# Doping profile from the deep-depletion capacitance slope

## Statement

A metal gate, an oxide and a p-type semiconductor form a planar stack. The gate voltage $V_G$ is measured relative to the neutral semiconductor, $C$ is the differential capacitance per unit area, and $q>0$ is the elementary charge. The absolute permittivity of the semiconductor is $\varepsilon_s$, and $C_{ox}=\varepsilon_{ox}/t_{ox}$ is the oxide capacitance per unit area.

**Theorem.** If the semiconductor is depleted to depth $W$, carries no inversion layer, and the charge at the oxide interface stays constant during the voltage sweep, then

$$W=\varepsilon_s\left(\frac1C-\frac1{C_{ox}}\right),\tag{1}$$

$$N_A(W)=\frac{2}{q\,\varepsilon_s\,\dfrac{d(C^{-2})}{dV_G}}.\tag{2}$$

Each point of the capacitance curve thus gives a depth through its value and a net acceptor density at that depth through its slope. The oxide capacitance enters the depth and is absent from the density.

**Corollary for two readings.** Let $\Delta$ denote the difference between two readings, at which the depletion depths are $W_a<W_b$. The difference quotient gives a weighted mean of the doping between these depths:

$$\bar N\equiv\frac{2\,\Delta V_G}{q\,\varepsilon_s\,\Delta(C^{-2})}
=\frac{\displaystyle\int_{W_a}^{W_b}N_A(x)\,(x+W_{ox})\,dx}{\displaystyle\int_{W_a}^{W_b}(x+W_{ox})\,dx},
\qquad W_{ox}=\frac{\varepsilon_s}{C_{ox}}.\tag{3}$$

## Premises and conventions

The coordinate $x$ is zero at the oxide interface and increases into the semiconductor. The electric field $E$ is positive when it points in the direction of increasing $x$. The derivation uses these premises:

1. **Planar stack.** All quantities depend on $x$ alone. The permittivities are constant, and the oxide passes no current.
2. **Depletion.** The charge density is $-qN_A(x)$ for $0<x<W$ and zero for $x>W$. The field is zero and the potential constant beyond $W$. The net acceptor density $N_A$ is positive and continuous, and the depletion edge stays inside the layer to be profiled.
3. **Constant interface charge.** There is no inversion charge. A fixed charge $Q_f$ per unit area may sit at the interface. Interface traps do not change their charge during the sweep, so they cause no stretch-out of the curve along the voltage axis.
4. **Common response.** The small test signal moves the depletion edge according to the same charge law as the sweep. No voltage drops across the neutral semiconductor or its contact.

## Proof

### Step 1: field and band bending

Gauss's law in the depletion layer reads

$$\frac{dE}{dx}=-\frac{qN_A(x)}{\varepsilon_s}.$$

Integration from $x$ to $W$, with $E(W)=0$, gives

$$E(x)=\frac{q}{\varepsilon_s}\int_x^W N_A(x')\,dx'.\tag{4}$$

The surface potential $\psi_s$ is the potential at the interface minus that of the neutral semiconductor. Because $E$ is minus the potential gradient,

$$\psi_s=\int_0^W E(x)\,dx
=\frac{q}{\varepsilon_s}\int_0^W\!\int_x^W N_A(x')\,dx'\,dx.$$

The integration region is $0<x<x'<W$. If the integral over $x$ is done first, it contributes a factor $x'$, so

$$\psi_s=\frac{q}{\varepsilon_s}\int_0^W x\,N_A(x)\,dx.\tag{5}$$

### Step 2: gate voltage and gate charge

Define the number of depleted acceptors per unit area as

$$M(W)=\int_0^W N_A(x)\,dx.$$

By (4), the displacement on the semiconductor side of the interface is $\varepsilon_sE(0)=qM$. The displacement rises by $Q_f$ on crossing the interface from the oxide, so the displacement in the oxide is $qM-Q_f$. It equals the charge per unit area on the gate:

$$Q_G=qM(W)-Q_f.\tag{6}$$

The potential drop across the oxide is $Q_G/C_{ox}$. With $\phi_{ms}$ for the constant contribution of the work-function difference, expressed as a voltage, the gate voltage is

$$V_G=\phi_{ms}+\psi_s+\frac{qM-Q_f}{C_{ox}}
=V_{FB}+\psi_s+\frac{qM(W)}{C_{ox}},\tag{7}$$

where $V_{FB}=\phi_{ms}-Q_f/C_{ox}$. This constant is the gate voltage at which $W=0$.

### Step 3: capacitance and depth

The fundamental theorem of calculus applied to $M$ and to (5) gives

$$\frac{dM}{dW}=N_A(W),\qquad
\frac{d\psi_s}{dW}=\frac{q}{\varepsilon_s}W N_A(W).$$

Equations (6) and (7) then yield

$$\frac{dQ_G}{dW}=qN_A(W),\qquad
\frac{dV_G}{dW}=qN_A(W)\left(\frac{W}{\varepsilon_s}+\frac1{C_{ox}}\right).\tag{8}$$

Since $N_A(W)>0$, the second derivative in (8) is positive. Depth is therefore a differentiable, increasing function of gate voltage, and the two derivatives may be divided:

$$C=\frac{dQ_G}{dV_G}=\frac{1}{W/\varepsilon_s+1/C_{ox}}.\tag{9}$$

The doping at the edge has cancelled. Taking the reciprocal of (9) and solving for $W$ proves (1), for any profile that meets the premises.

### Step 4: slope and doping

By (9), the second relation in (8) can be written as

$$\frac{dV_G}{dW}=\frac{qN_A(W)}{C},
\qquad\text{hence}\qquad
\frac{dW}{dV_G}=\frac{C}{qN_A(W)}.\tag{10}$$

The reciprocal capacitance is $1/C=1/C_{ox}+W/\varepsilon_s$. Its derivative with respect to $W$ is $1/\varepsilon_s$, because $C_{ox}$ is constant. The chain rule gives

$$\frac{d(C^{-2})}{dV_G}
=\frac{2}{C}\,\frac{1}{\varepsilon_s}\,\frac{dW}{dV_G}
=\frac{2}{C\,\varepsilon_s}\,\frac{C}{qN_A(W)}
=\frac{2}{q\,\varepsilon_s N_A(W)}.\tag{11}$$

Solving for $N_A(W)$ proves (2). The oxide disappears in two places: its constant term drops out on differentiation, and the remaining factor $1/C$ cancels against the factor $C$ in (10). $\blacksquare$

### Step 5: two readings

Equation (11) can be rearranged to

$$dV_G=\frac{q\,\varepsilon_s}{2}\,N_A(W)\,d(C^{-2}).$$

Integration between the readings and division by $q\varepsilon_s\Delta(C^{-2})/2$ show that $\bar N$ is the mean of $N_A$ with respect to the variable $C^{-2}$. From (9),

$$C^{-2}=\frac{(W+W_{ox})^2}{\varepsilon_s^2},
\qquad
d(C^{-2})=\frac{2(W+W_{ox})}{\varepsilon_s^2}\,dW.$$

The constant factor cancels between numerator and denominator, which proves (3). The weights are positive, so $\bar N$ lies between the smallest and largest doping in the interval. If the doping is constant there, $\bar N$ equals that constant for any spacing of the readings. $\blacksquare$

## Consequences

**Slope of the capacitance itself.** Since $d(C^{-2})=-2C^{-3}dC$, equation (2) is equivalent to

$$N_A(W)=-\frac{C^3}{q\,\varepsilon_s\,dC/dV_G}.$$

The derivative $dC/dV_G$ is negative under the premises: a more positive gate voltage deepens the depletion layer and lowers the capacitance.

**Uniform doping.** If $N_A$ is constant from the interface to the depletion edge, (11) integrates from $W=0$, where $V_G=V_{FB}$ and $C=C_{ox}$, to

$$\frac1{C^2}=\frac1{C_{ox}^2}+\frac{2(V_G-V_{FB})}{q\,\varepsilon_sN_A}.$$

The plot of $C^{-2}$ against $V_G$ is then a straight line. It reaches the ordinate $C_{ox}^{-2}$ at the flat-band voltage. The corresponding depth is

$$W=-W_{ox}+\sqrt{W_{ox}^2+\frac{2\varepsilon_s(V_G-V_{FB})}{qN_A}}.$$

**Errors in the oxide capacitance.** If the value used for $1/C_{ox}$ is too large by $\delta$, equation (1) makes every depth too small by $\varepsilon_s\delta$. The densities from (2) do not change. The whole profile is shifted along the depth axis without a change of shape.

**Errors in the area.** For a gate of area $A$ the instrument gives $C_m=AC$, so $C^{-2}=A^2C_m^{-2}$ and

$$N_A=\frac{2}{q\,\varepsilon_sA^2\,d(C_m^{-2})/dV_G}.$$

The density inferred from a given record therefore varies as the inverse square of the area used.

**Acceptors per unit area.** Equation (10) also reads $qN_A\,dW=C\,dV_G$. The number of acceptors per unit area between two depletion edges is thus

$$M(W_b)-M(W_a)=\frac1q\int_{V_a}^{V_b}C\,dV_G,$$

where $V_a$ and $V_b$ are the gate voltages of the two readings. This number requires neither $\varepsilon_s$ nor $C_{ox}$.

## Effect of a changing interface charge

The role of premise 3 follows from relaxing it. Let $s$ be the number per unit area of additional electrons at the interface, either in an inversion layer treated as a sheet at $x=0$ or in interface traps. Let $s$ change during the sweep but remain fixed during one period of the test signal.

The fixed charge $Q_f$ in (7) is replaced by $Q_f-qs$, so the gate voltage becomes

$$V_G=V_{FB}+\psi_s+\frac{q(M+s)}{C_{ox}}.$$

At fixed $s$, the derivatives in (8) are unchanged. The measured capacitance still obeys (9), and depth formula (1) still holds. Along the sweep, however,

$$\frac{dV_G}{dW}=\frac{qN_A(W)}{C}+\frac{q}{C_{ox}}\frac{ds}{dW}.$$

Inserting this derivative into the chain rule of Step 4 gives the density that (2) would report:

$$N_{app}=N_A(W)+\frac{C}{C_{ox}}\frac{ds}{dW}.\tag{12}$$

Electrons that accumulate as the depletion layer deepens stretch the curve along the voltage axis and raise the apparent doping. For two readings, the additional voltage difference is $q\Delta s/C_{ox}$. The apparent mean doping therefore exceeds the mean in (3) by

$$\delta\bar N=\frac{2\,\Delta s}{\varepsilon_sC_{ox}\,\Delta(C^{-2})}.\tag{13}$$

## Numerical illustration: 4H-SiC under silicon dioxide

A model p-type 4H-SiC epilayer lies under 40 nm of SiO₂ at 500 K. The relative permittivities are assumed to be 10 for the semiconductor and 3.9 for the oxide. They give

- $C_{ox}=\varepsilon_{ox}/t_{ox}$ = 86.3 nF/cm²,
- $W_{ox}=\varepsilon_s/C_{ox}$ = 103 nm.

Three constructed readings, taken as free of error, are converted with (1):

| Reading | $V_G$ (V) | $C$ (nF/cm²) | $C^{-2}$ (cm⁴/nF²) | $W$ (nm) |
|---|---:|---:|---:|---:|
| 1 | 2 | 13.2 | 0.005739 | 568 |
| 2 | 4 | 10.8 | 0.008573 | 717 |
| 3 | 6 | 9.5 | 0.01108 | 829 |

### Doping

For readings 1 and 2, the slope is

$$\frac{\Delta(C^{-2})}{\Delta V_G}=\frac{C_2^{-2}-C_1^{-2}}{V_2-V_1},$$

which equals 0.00142 cm⁴/(nF² V). For readings 2 and 3, the corresponding slope is 0.00125 cm⁴/(nF² V). Equation (3) converts these slopes into mean net acceptor densities:

| Depth interval (nm) | $\bar N$ (cm⁻³) |
|---|---:|
| 568 to 717 | 9.95 × 10¹⁵ |
| 717 to 829 | 1.12 × 10¹⁶ |

The smaller slope belongs to the deeper interval, which has the larger mean doping. Omitting $1/C_{ox}$ from (1) would leave both densities unchanged but would place every depth too deep by $W_{ox}$.

The line through readings 2 and 3 is less steep than the line through readings 1 and 2, which passes above reading 3 when extended. Both are drawn in the plane of $C^{-2}$ against $V_G$, together with the three readings for the stack with 40 nm of oxide at 500 K. The change of slope at reading 2 is the sign of the larger mean doping in the deeper interval.

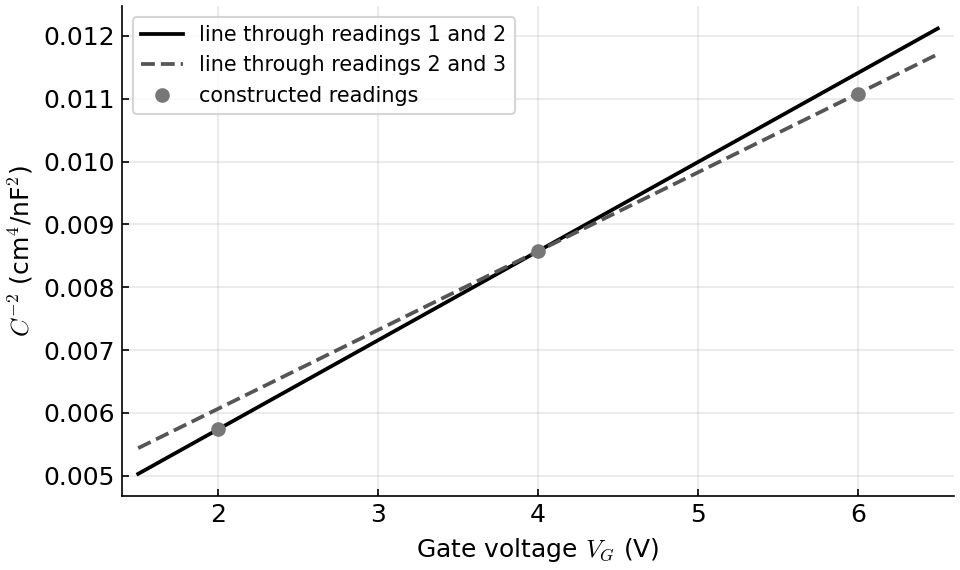

### Evidence of deep depletion

From (7), $\psi_s=V_G-V_{FB}-qM/C_{ox}$. Since $q\,dM/dV_G=C$,

$$\frac{d\psi_s}{dV_G}=1-\frac{C}{C_{ox}}.$$

The capacitance decreases during the sweep, so $C\le C_1$ between readings 1 and 3. The surface potential at reading 1 is not negative. Hence

$$\psi_s(V_3)\ge(V_3-V_1)\left(1-\frac{C_1}{C_{ox}}\right),$$

and the right-hand side is 3.39 V. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated), and the model uses this value at 500 K.

The energy $q\psi_s$ at reading 3 therefore exceeds the gap $E_g$. Let the Fermi level $E_F$ in the neutral p-type layer lie above the valence-band edge $E_V$. In equilibrium the conduction-band edge $E_C$ at the interface would obey

$$E_C-E_F=E_g-(E_F-E_V)_{\text{neutral}}-q\psi_s<0.$$

The Fermi level would lie above the conduction-band edge at the interface, and an electron layer would be present. The depletion state assigned to reading 3 is thus a non-equilibrium state, and premise 3 requires the sweep to finish before appreciable electron charge is generated.

### Electron generation during the sweep

The sweep from flat band to reading 3 lasts 10 s. The intrinsic density is modelled by

$$n_i=N_b\exp\left(-\frac{E_g}{2k_BT}\right),$$

where $N_b$ is the geometric mean of the effective densities of states of the two bands, assumed to be 5 × 10¹⁹ cm⁻³. This gives $n_i$ = 1860 cm⁻³.

The model assumes a generation rate $n_i/\tau_g$ per unit volume of the depletion layer, with an assumed generation time $\tau_g$ = 10⁻⁶ s. It assumes no other source of interface electrons and no change of trap charge. Because the depletion depth never exceeds $W_3$ during the sweep of duration $t_s$, the electron density per unit area obeys

$$s\le\frac{n_iW_3t_s}{\tau_g},$$

with an upper bound of 1.54 × 10⁶ cm⁻².

The change $\Delta s$ between two readings cannot exceed this bound. The difference $\Delta(C^{-2})$ is smaller for readings 2 and 3 than for readings 1 and 2, so inserting the smaller difference into (13) bounds the error for both intervals:

$$\delta\bar N\le\frac{2n_iW_3t_s}{\tau_g\,\varepsilon_sC_{ox}(C_3^{-2}-C_2^{-2})}.$$

The bound is 1.61 × 10¹⁰ cm⁻³, a fraction 1.6 × 10⁻⁶ of the smaller mean doping. In this model, the weighted mean net acceptor density is therefore 9.95 × 10¹⁵ cm⁻³ in the shallower interval and 1.12 × 10¹⁶ cm⁻³ in the deeper one, with generated electrons changing either value by no more than the stated bound.